# Filling of one layer by island nucleation and growth

Islands one layer high nucleate at random on a bare terrace, spread at constant edge speed and merge. Two parameters set the pace: the nucleation rate $J$, counted per bare area and per time, and the edge speed $v$. This guide derives the covered fraction $\theta(t)$ from them. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises

1. The terrace is flat, unbounded and free of steps. It is bare at $t=0$.
2. In a small bare area $dA$ and a short time $dt$, a nucleus forms with probability $J\,dA\,dt$, up to terms that vanish faster than $dA\,dt$. This probability does not depend on what has happened elsewhere or earlier.
3. A nucleus has zero initial radius. During $dt$ the covered region gains every point that lies within $v\,dt$ of it.
4. Temperature and supersaturation are fixed, and $J$ and $v$ are constant in space and time.
5. The coverage $\theta$ counts one layer. Material on top of that layer does not enter.

By premise 3, a lone island born at time $s$ is a disc of radius $v(t-s)$.

**Predict.** Two such discs touch and merge. What shape does the covered region have afterwards?

It is the union of the two discs, each with the radius it would have had alone. The reason is that a point lies within $v\,dt$ of a union exactly when it lies within $v\,dt$ of at least one member. Enlarging the union therefore gives the same region as enlarging each disc and then taking the union. Repeating this over all time steps shows that the covered region at time $t$ is

$$
C(t)=\bigcup_i D\big(\mathbf r_i,\;v(t-s_i)\big),
$$

where $D(\mathbf r,R)$ is the disc of radius $R$ about $\mathbf r$. The union runs over all nuclei, born at places $\mathbf r_i$ and times $s_i<t$ on bare surface.

## 2. Removing the restriction to bare surface

**Predict.** Suppose you add up the areas of all discs and divide by the terrace area. Which two features of the problem make this sum awkward as a route to $\theta$?

First, overlapping parts are counted more than once. Second, nuclei form on bare surface, so the number of discs depends on the coverage that is being sought. The second difficulty is removed first.

Add fictitious nuclei on the covered surface, also at rate $J$ per area, and let each grow as a disc at speed $v$. Call them phantom nuclei. Real and phantom nuclei together form at rate $J$ everywhere, whatever the history.

**Predict.** Do the phantom discs change the covered region?

They do not. Let a phantom nucleus be born at $\mathbf r_p$ at time $s_p$. The point $\mathbf r_p$ is covered at that moment, so it lies in the disc of some real nucleus $i$:

$$
|\mathbf r_p-\mathbf r_i|\le v(s_p-s_i).
$$

Let $\mathbf r$ be any point of the phantom disc at a later time $t$, so that $|\mathbf r-\mathbf r_p|\le v(t-s_p)$. The triangle inequality gives

$$
|\mathbf r-\mathbf r_i|\le|\mathbf r-\mathbf r_p|+|\mathbf r_p-\mathbf r_i|
\le v(t-s_p)+v(s_p-s_i)=v(t-s_i).
$$

The point $\mathbf r$ therefore already belongs to the real disc $i$. Every phantom disc stays inside a real one, and $C(t)$ is unchanged.

The coverage can now be computed from the combined set of nuclei. Its rate is $J$ on the whole terrace, and its events in separate regions of space and time are independent.

## 3. Which nuclei can cover a chosen point?

Fix a point $\mathbf r$ and a time $t$.

**Predict.** A nucleus forms at time $s$. How close to $\mathbf r$ must it be to cover $\mathbf r$ by time $t$?

Its distance from $\mathbf r$ must not exceed $v(t-s)$. The dangerous places at time $s$ thus fill a disc of area $\pi v^2(t-s)^2$. Stacked over all birth times from $0$ to $t$, these discs form a cone in space and time. Its base, at $s=0$, has radius $vt$, and its tip is at $s=t$.

The expected number of nuclei in the cone is $J$ times its space-time volume:

$$
X(t)=J\int_0^t \pi v^2(t-s)^2\,ds .
$$

With $u=t-s$ the integral becomes $\int_0^t u^2\,du=t^3/3$, so

$$
X(t)=\frac{\pi}{3}\,J v^2t^3 .
$$

**Predict.** Slice the same cone by distance instead of by time. What integral results?

A nucleus at distance $\rho$ needs the time $\rho/v$ to reach $\mathbf r$. It must therefore be born between $0$ and $t-\rho/v$. The ring between $\rho$ and $\rho+d\rho$ has area $2\pi\rho\,d\rho$, which gives

$$
X(t)=J\int_0^{vt}2\pi\rho\left(t-\frac{\rho}{v}\right)d\rho
=2\pi J\left(\frac{v^2t^3}{2}-\frac{v^2t^3}{3}\right)=\frac{\pi}{3}Jv^2t^3 .
$$

Both slicings agree.

The quantity $X$ has a second meaning. Nuclei born during $ds$ number $J\,ds$ per area, and each has disc area $\pi v^2(t-s)^2$ at time $t$. Hence $X$ is also the expected sum of all disc areas per terrace area, phantoms included and overlaps counted repeatedly. It is called the extended coverage.

## 4. The probability of remaining bare

The point $\mathbf r$ is bare at time $t$ exactly when the cone contains no nucleus.

**Predict.** The expected number in the cone is $X$. Is the probability of finding none equal to $1-X$?

It cannot be, because $X$ grows without bound and $1-X$ becomes negative. To find the correct probability, cut the cone into $M$ small cells of equal space-time volume. Each cell has expected number $X/M$. By premise 2, it is empty with probability $1-X/M$, up to terms that vanish faster than $1/M$. The cells are independent, so their probabilities multiply:

$$
P_{\text{bare}}(t)=\lim_{M\to\infty}\left(1-\frac{X}{M}\right)^{M}=e^{-X}.
$$

The omitted terms do not alter the limit: the logarithm of the product is $M$ times $-X/M$, plus $M$ times terms that vanish faster than $1/M$.

## 5. From one point to the covered area

All points of the terrace are equivalent, so the expected covered fraction of any window equals the probability that one point is covered:

$$
\boxed{\;\theta(t)=1-\exp\!\left(-\frac{\pi}{3}\,Jv^2t^3\right)\;}
$$

**Predict.** A single growth run shows one random pattern. Why does its covered fraction approach this expectation in a large window?

Two points farther apart than $2vt$ have cones that do not overlap, so their states are independent. For closer points, the covariance of the two covered-or-bare variables is at most their common variance, $\theta(1-\theta)$. Each point in a window of area $A$ has correlated partners inside a disc of area $\pi(2vt)^2$ at most. The covered fraction $\theta_A$ of the window therefore satisfies

$$
\operatorname{Var}(\theta_A)\le\frac{4\pi v^2t^2}{A}\,\theta(1-\theta).
$$

At fixed $t$ the right side tends to zero as $A$ grows. The covered fraction of a large window thus converges in probability to $\theta(t)$.

## 6. The filling time

**Predict.** Which combination of $J$ and $v$ has the dimension of time and fixes the curve?

The rate $J$ has dimension length$^{-2}$ time$^{-1}$, and $v$ has dimension length time$^{-1}$. The product $Jv^2$ then has dimension time$^{-3}$. Define

$$
\tau=(Jv^2)^{-1/3},\qquad
\theta(t)=1-\exp\!\left[-\frac{\pi}{3}\left(\frac{t}{\tau}\right)^3\right].
$$

All pairs $(J,v)$ share one curve when time is measured in units of $\tau$. The exponential is positive at every finite time, so complete filling is approached as $t\to\infty$. A filling time therefore needs a stated target coverage $f<1$. Setting $\theta(t_f)=f$ and taking the logarithm gives

$$
t_f=\tau\left[\frac{3}{\pi}\ln\frac{1}{1-f}\right]^{1/3}.
$$

For every fixed $f$ between 0 and 1, $t_f$ is proportional to $(Jv^2)^{-1/3}$.

**Predict.** By what factor must $J$ alone rise to halve $t_f$? By what factor must $v$ alone rise?

Halving requires $Jv^2$ to grow eightfold. That means a factor $8$ in $J$, or a factor $2^{3/2}$ in $v$.

**When is filling fastest?** Differentiating the coverage gives

$$
\frac{d\theta}{dt}=\pi Jv^2t^2\,e^{-X}=(1-\theta)\frac{dX}{dt}.
$$

The factor $t^2$ rises as islands become more numerous and larger, while $e^{-X}$ falls as bare surface runs out. A second differentiation gives

$$
\frac{d^2\theta}{dt^2}=\pi Jv^2\,t\,e^{-X}\left(2-\pi Jv^2t^3\right).
$$

This changes from positive to negative at

$$
t_*=\left(\frac{2}{\pi}\right)^{1/3}\tau,\qquad \theta(t_*)=1-e^{-2/3}.
$$

The coverage at maximum rate is the same for all $J$ and $v$.

## 7. How many islands fill the layer?

Real nuclei form on the bare fraction $1-\theta$. Their final number per terrace area is

$$
n_\infty=J\int_0^\infty(1-\theta)\,dt
=J\tau\int_0^\infty e^{-\pi x^3/3}\,dx,\qquad x=\frac{t}{\tau}.
$$

Substitute $y=\pi x^3/3$, so that $dx=\frac13(3/\pi)^{1/3}y^{-2/3}dy$. The integral becomes

$$
\left(\frac{3}{\pi}\right)^{1/3}\frac13\int_0^\infty y^{-2/3}e^{-y}\,dy
=\left(\frac{3}{\pi}\right)^{1/3}\frac{\Gamma(1/3)}{3}
=\left(\frac{3}{\pi}\right)^{1/3}\Gamma\!\left(\tfrac43\right).
$$

**Predict.** How does the final island density depend on $J$ and $v$?

Since $J\tau=J^{2/3}v^{-2/3}$,

$$
n_\infty=\left(\frac{3}{\pi}\right)^{1/3}\Gamma\!\left(\tfrac43\right)\left(\frac{J}{v}\right)^{2/3}.
$$

Raising $J$ shortens the filling time and increases the number of islands. Raising $v$ also shortens the filling time, but it reduces the number of islands, because growing islands remove bare surface before further nuclei can form there.

## 8. Numerical illustration: a model Si(111) terrace

Consider a model terrace of Si(111) at 1100 K and fixed supersaturation. Its nucleation rate is assumed to be $J=$ 10⁸ cm$^{-2}$ s$^{-1}$, and its edge speed is assumed to be $v=$ 100 nm s$^{-1}$. Temperature and supersaturation enter the coverage through these two parameters. The results below belong to the model and are not measured properties of silicon.

**Predict.** Which quantity should be calculated first?

The time scale comes first, because all filling times are multiples of it:

$$
\tau=(Jv^2)^{-1/3}.
$$

Its value is 4.64 s. The formulas of section 6 then give:

| Event | Coverage | Time (s) |
|---|---:|---:|
| Fastest filling | 0.487 | 3.99 |
| Half filled | 1/2 | 4.05 |
| Nine tenths filled | 9/10 | 6.04 |
| All but one hundredth filled | 99/100 | 7.60 |

The last entry is 1.88 times the half-filling time. This ratio equals $(\ln 100/\ln 2)^{1/3}$ and does not depend on the assumed $J$ and $v$.

An eightfold edge speed brings half filling forward more than an eightfold nucleation rate does. The curves show $\theta(t)$ for the model terrace with $J=$ 10⁸ cm$^{-2}$ s$^{-1}$ and $v=$ 100 nm s$^{-1}$, and then with each of the two raised eightfold while the other is held fixed. All three have the same S shape, compressed in time by a factor 2 for the higher $J$ and by a factor 4 for the higher $v$.

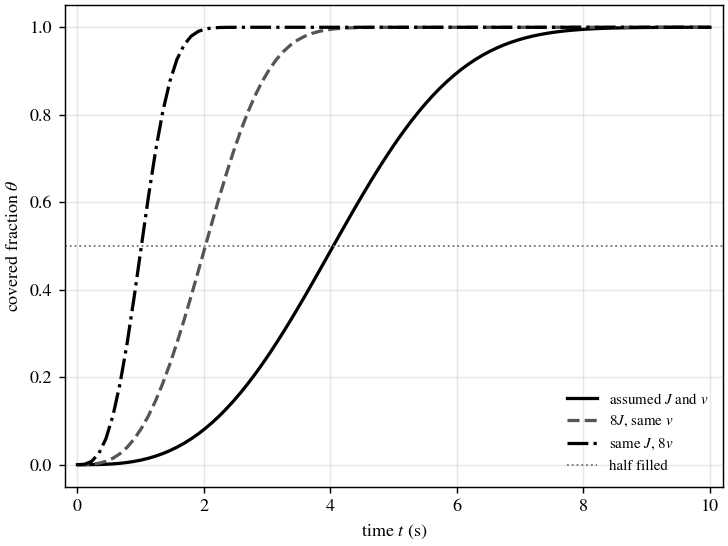

The final density of real nuclei is 4.08 × 10⁸ cm$^{-2}$. The mean terrace area per nucleus is its reciprocal, equal to the area of a square with side 495 nm.

Finally, take a square window of side 0.1 mm at half filling. The variance bound of section 5 limits the standard deviation of its covered fraction to at most 0.0072. For this model, the half-filling time of 4.05 s thus describes a single run in that window to within this statistical spread of coverage.